# When can the excited singlets be ignored?

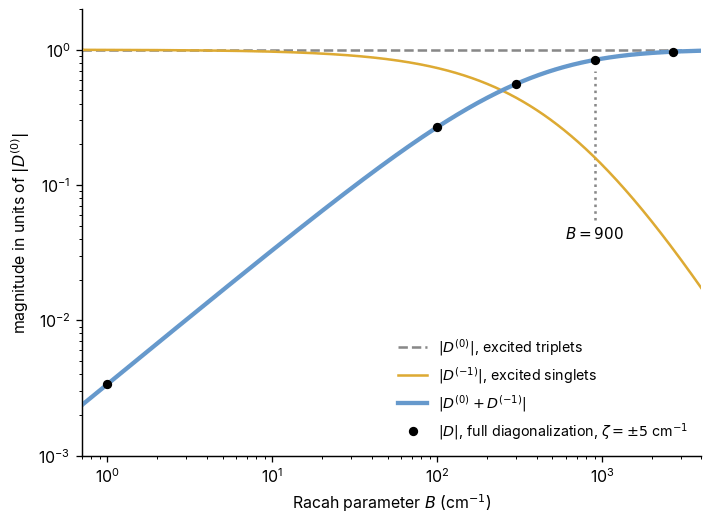

A model $d^8$ ion in a fixed tetragonal field has a triplet ground state, split by an amount $|D|$ without any magnetic field. To second order in a weak spin–orbit coupling $\zeta$, excited triplets contribute $D^{(0)}$ and excited singlets $D^{(-1)}$; spin–spin coupling is left out. The Racah parameter $B$ sets the strength of the electron repulsion, with $C=4B$ throughout.

**Exercise**

Suppose you keep only the triplets.

1. Do the two contributions have equal or opposite signs?
2. At which $B$ is your $|D|$ twice the full second-order value?
3. How far off is it at $B=900\ \text{cm}^{-1}$, and from which $B$ on is the error below 10% of the full value?
4. How wrong is it at $B=10\ \text{cm}^{-1}$, and what happens as $B\to0$?

**Solution**

1. At the left edge the yellow and dashed curves almost coincide, yet the blue sum is tiny. The signs are opposite, so blue $=1-$ yellow.

2. Your value is $1/\text{blue}$ times the full one. A factor of two needs blue $=\tfrac12$, hence yellow $=\tfrac12$ too: this is the crossing, near $B=250\ \text{cm}^{-1}$.

3. The relative error is yellow/blue. Reading both curves above the label $B=900$ gives an overestimate of about one fifth. For 10%, yellow $=0.1(1-\text{yellow})$, so yellow $=1/11\approx0.09$. The yellow curve reaches this near $1400\ \text{cm}^{-1}$. Beyond that, over the range drawn, the singlets are a small correction.

4. Blue is about $0.03$, so you are too high by a factor of about 30. From $B=1$ to $10$ blue also rises about tenfold: it is proportional to $B$, and $D$ vanishes as $B\to0$.

   The reason is that a singlet and a triplet of the same excited configuration contribute with equal strength and opposite sign, apart from their energy denominators. Only electron repulsion makes those energies differ. When it is weak, neither contribution is small, but their sum is.